Peak potential of an insulating trench floor under pulsed bias

When a deep silicon etch reaches a buried oxide, the trench floor becomes an insulator. Each bias pulse adds charge to it, and each pause removes a fraction of the charge present. The next pulse therefore starts on what the earlier pulses left behind. This tutorial derives the peak potential at which the sequence settles, and from it the longest pulse that keeps the floor below a footing threshold.

1. Premises and conventions

P1. The oxide has thickness d and relative permittivity ε_r and contains no charge. It lies on a conducting handle wafer whose potential is zero.

P2. The floor carries a uniform charge per unit area σ. The field is one-dimensional, and all the electric flux from σ passes down through the oxide to the handle wafer. V denotes the potential of the floor relative to the handle wafer.

P3. During each on time t_on the floor receives a constant net current density J > 0. "Net" means that all gains and losses of charge during the on time are already included. J is positive when it makes σ more positive.

P4. During each off time t_off there is no charging current, and the charge decays at the rate σ/τ with a constant τ.

P5. All pulses are alike: t_on, t_off, J and τ have the same positive values in every period.

P6. Footing is lateral etching of the silicon at the base of the trench. It enters through a threshold V_th, a design limit: V has to stay below V_th at all times.

2. From charge to potential

Take a flat closed box around a unit area of the floor. By P2, flux leaves it through the bottom face alone, so Gauss's law gives

ε₀ ε_r E = σ,

where E is the downward field in the oxide. Since the oxide contains no charge, E is the same at every depth, and the potential drop across the oxide is E d. The handle wafer is at zero, so

V = E d = σ d/(ε₀ ε_r) = σ/C, with C = ε₀ ε_r/d. (1)

C is the capacitance per unit area. It is constant, so every statement about σ becomes one about V on division by C.

3. One pulse and one pause

During the on time, P3 states dσ/dt = J. Division by C gives dV/dt = J/C. The right side is constant, so V grows linearly, and over one complete pulse it rises by

Δ = J t_on/C. (2)

The rise does not depend on the potential at which the pulse begins.

During the off time, P4 states dσ/dt = −σ/τ, hence dV/dt = −V/τ. Count t from the start of the pause and multiply by exp(t/τ):

d/dt [V exp(t/τ)] = (dV/dt + V/τ) exp(t/τ) = 0.

The bracket keeps its initial value, which is the potential at the end of the pulse. The potential therefore decays as exp(−t/τ), and a complete pause leaves the fraction

r = exp(−t_off/τ), with 0 < r < 1. (3)

4. The sequence of peaks

Let P_n be the potential at the end of pulse n. The following pause reduces it to r P_n, and the next pulse adds Δ:

P_(n+1) = r P_n + Δ. (4)

A periodic state repeats its peak. Call this peak V_p and set P_(n+1) = P_n = V_p in (4):

V_p = r V_p + Δ, so (1 − r) V_p = Δ.

Since r < 1, division by 1 − r is allowed and gives a single solution. With (2) and (3) it reads

V_p = (J t_on/C) / (1 − exp(−t_off/τ)). (5)

It remains to show that the floor reaches this state. Subtract V_p = r V_p + Δ from (4):

P_(n+1) − V_p = r (P_n − V_p).

Each period multiplies the distance from V_p by r. Repeated use from the first peak gives

P_n = V_p + r^(n−1) (P_1 − V_p). (6)

Because 0 < r < 1, the last term tends to zero as n grows. The sequence converges to V_p from any starting potential.

For a floor that is uncharged before the first pulse, P_1 = Δ = (1 − r) V_p. Then P_1 − V_p = −r V_p, and (6) becomes

P_n = V_p (1 − r^n). (7)

The peaks rise from pulse to pulse and stay below V_p. The relative shortfall after n pulses is r^n = exp(−n t_off/τ). It is at most a chosen fraction δ, with 0 < δ < 1, once n ≥ (τ/t_off) ln(1/δ).

5. Check by charge balance

In the periodic state, the charge lost in one pause must equal the charge gained in one pulse. The loss per unit area is the integral of σ/τ = C V/τ over the pause, with V = V_p exp(−t/τ):

∫ from 0 to t_off of (C V_p/τ) exp(−t/τ) dt = C V_p [1 − exp(−t_off/τ)].

Inserting (5) turns the right side into J t_on, which is the charge gained. The factor 1 − exp(−t_off/τ) is thus the fraction of the peak charge that one pause removes.

6. Why the peak is the quantity to limit

For a floor that starts uncharged, V rises throughout the on time and falls throughout the off time. The largest value in a period is therefore the one at the end of the pulse. By (7), such a floor never exceeds V_p, so the condition V_p < V_th protects every pulse of the sequence.

The same holds for a time-multiplexed process under one further premise: bursts of bias pulses are separated by passivation steps that last at least t_off, and during these steps the floor decays according to P4. Suppose that all peaks of one burst lie below V_p. The next burst then starts at a potential below r V_p. Its first peak lies below r V_p + Δ = V_p, and by (6) so do all its later peaks. The first burst starts uncharged and satisfies the supposition, so by induction every burst does.

7. Bounds and limiting cases

Write x = t_off/τ. For x > 0 the exponential satisfies exp(x) > 1 + x and exp(−x) > 1 − x. The first inequality gives exp(−x) < 1/(1 + x), and hence 1 − exp(−x) > x/(1 + x). The second gives 1 − exp(−x) < x. Since also 1 − exp(−x) < 1, equation (5) implies

V_p > Δ, V_p > Δ τ/t_off, and V_p < Δ (1 + τ/t_off). (8)

For t_off/τ → ∞ the first and third bounds meet, and V_p → Δ: each pulse acts alone. For t_off/τ → 0 at fixed Δ, the second and third bounds have a ratio that tends to 1, so V_p approaches Δ τ/t_off = J τ t_on/(C t_off). In this limit, the peak depends on the two times through their ratio t_on/t_off.

8. The longest pulse

The answer depends on what is held fixed while the pulse is lengthened. Define

θ = C V_th/J, (9)

the time in which the current J would charge an initially uncharged floor to the threshold.

Case A: fixed off time. In (5), V_p is then proportional to t_on. The condition V_p < V_th becomes t_on < t_A, with

t_A = θ [1 − exp(−t_off/τ)]. (10)

Since the bracket is less than 1, t_A is shorter than θ. A pulse with t_A < t_on < θ leaves the first peak Δ below V_th, but its settled peak lies above V_th. By (7), the crossing comes after a finite number of pulses. A test with a single pulse would therefore accept a pulse length that the repeated sequence forbids.

The same condition can be solved for the pause. If Δ < V_th, then V_p < V_th requires exp(−t_off/τ) < 1 − Δ/V_th, that is

t_off > t_off,min = −τ ln(1 − Δ/V_th). (11)

If Δ ≥ V_th, no pause suffices, because V_p > Δ by (8).

Case B: fixed duty cycle. Let D = t_on/(t_on + t_off), with 0 < D < 1. Then t_off = t_on (1 − D)/D, so a longer pulse brings a longer pause. With

b = (1 − D)/(D τ)

we have t_off/τ = b t_on, and (5) becomes

V_p = [J/(C b)] g(b t_on), where g(x) = x/(1 − exp(−x)). (12)

The derivative of g is

g′(x) = exp(−x) [exp(x) − 1 − x] / [1 − exp(−x)]²,

which is positive for x > 0. Furthermore g → 1 as x → 0, and g(x) > x, so g grows without bound. At fixed duty cycle, shorter pulses thus lower the peak, but only towards the positive limit

V_lim = J/(C b) = J τ D/[C (1 − D)]. (13)

If V_th ≤ V_lim, no pulse length meets the requirement. If V_th > V_lim, which is the same as b θ > 1, there is one limiting pulse length t_B. Setting V_p = V_th in (12) gives

t_B = θ [1 − exp(−b t_B)]. (14)

To solve this, put y = b (θ − t_B). Equation (14) gives y = b θ exp(−b t_B), and since −b t_B = y − b θ,

(−y) exp(−y) = −b θ exp(−b θ).

The Lambert function W inverts the product w exp(w). One solution is −y = −b θ, which means t_B = 0 and is discarded. The other lies on the principal branch W₀, whose value here is between −1 and 0 because b θ > 1. Hence

t_B = θ + W₀(−b θ exp(−b θ))/b. (15)

9. Numerical illustration

Consider a model trench floor on a buried oxide of thickness d = 2 µm, with J = 0.3 mA/cm² and t_on = 100 µs. The remaining parameters are assumed: ε_r = 3.9, t_off = 300 µs, τ = 200 µs and V_th = 30 V. The results belong to this model.

Capacitance and single-pulse rise. Equation (1) gives C = 1.73 nF/cm². By (2), each pulse raises the floor by Δ = 17.4 V.

Settled peak. The pause leaves the fraction r = 0.223. Equation (5) gives

V_p = 17.4 V / (1 − 0.223) = 22.4 V.

This is below the assumed threshold. The bounds (8) place V_p between 17.4 V and 29.0 V, as they must.

Approach to the settled state. For an initially uncharged floor, (7) gives these peaks:

Pulse 1: 17.4 V
Pulse 2: 21.3 V
Pulse 3: 22.1 V
Pulse 4: 22.3 V

The fourth peak falls short of V_p by 0.25 percent.

Longest pulse at fixed off time. Equation (9) gives θ = 173 µs, and (10) gives t_A = 134 µs. The chosen pulse is shorter than t_A and meets the requirement. A pulse between t_A and θ would pass on its first peak and fail in the settled state.

Shortest pause for the chosen pulse. Equation (11) gives t_off,min = 173 µs, which is shorter than the assumed pause.

Longest pulse at fixed duty cycle. The chosen times give D = 0.250. By (13), the peak cannot be brought below V_lim = 11.6 V by shortening the pulses at this duty cycle. The threshold lies above V_lim, so (15) applies and gives t_B = 156 µs. This is longer than t_A because the pause grows with the pulse.

How long may the pulse become before the floor reaches the threshold? The plot shows the settled peak V_p against t_on, once at the fixed off time t_off = 300 µs and once at the fixed duty cycle D = 0.250, together with the first peak Δ of an initially uncharged floor, all for J = 0.3 mA/cm², d = 2 µm, ε_r = 3.9 and τ = 200 µs. The curves cross V_th = 30 V at t_A for the fixed off time, at t_B for the fixed duty cycle and at θ for the first peak, so the first peak alone would allow too long a pulse in both cases.

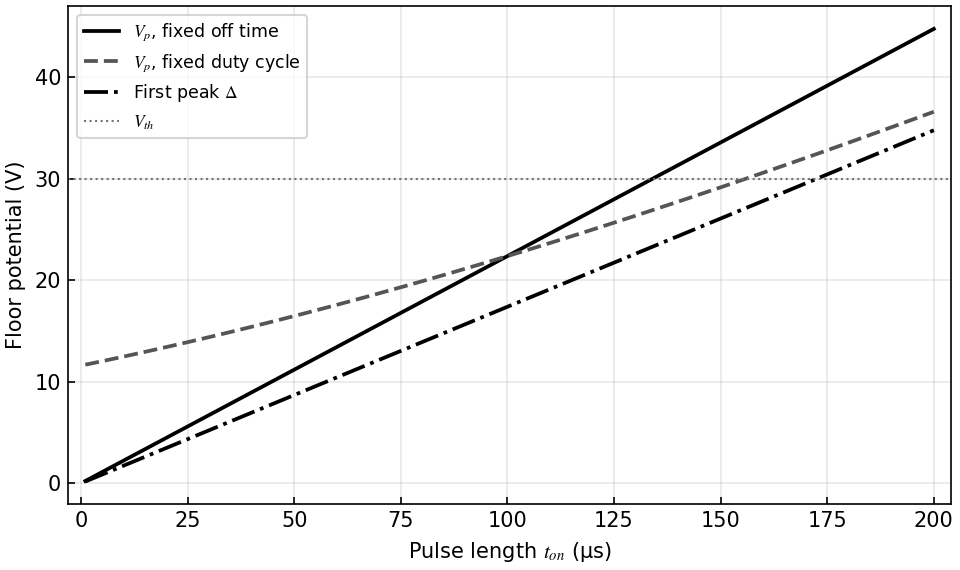

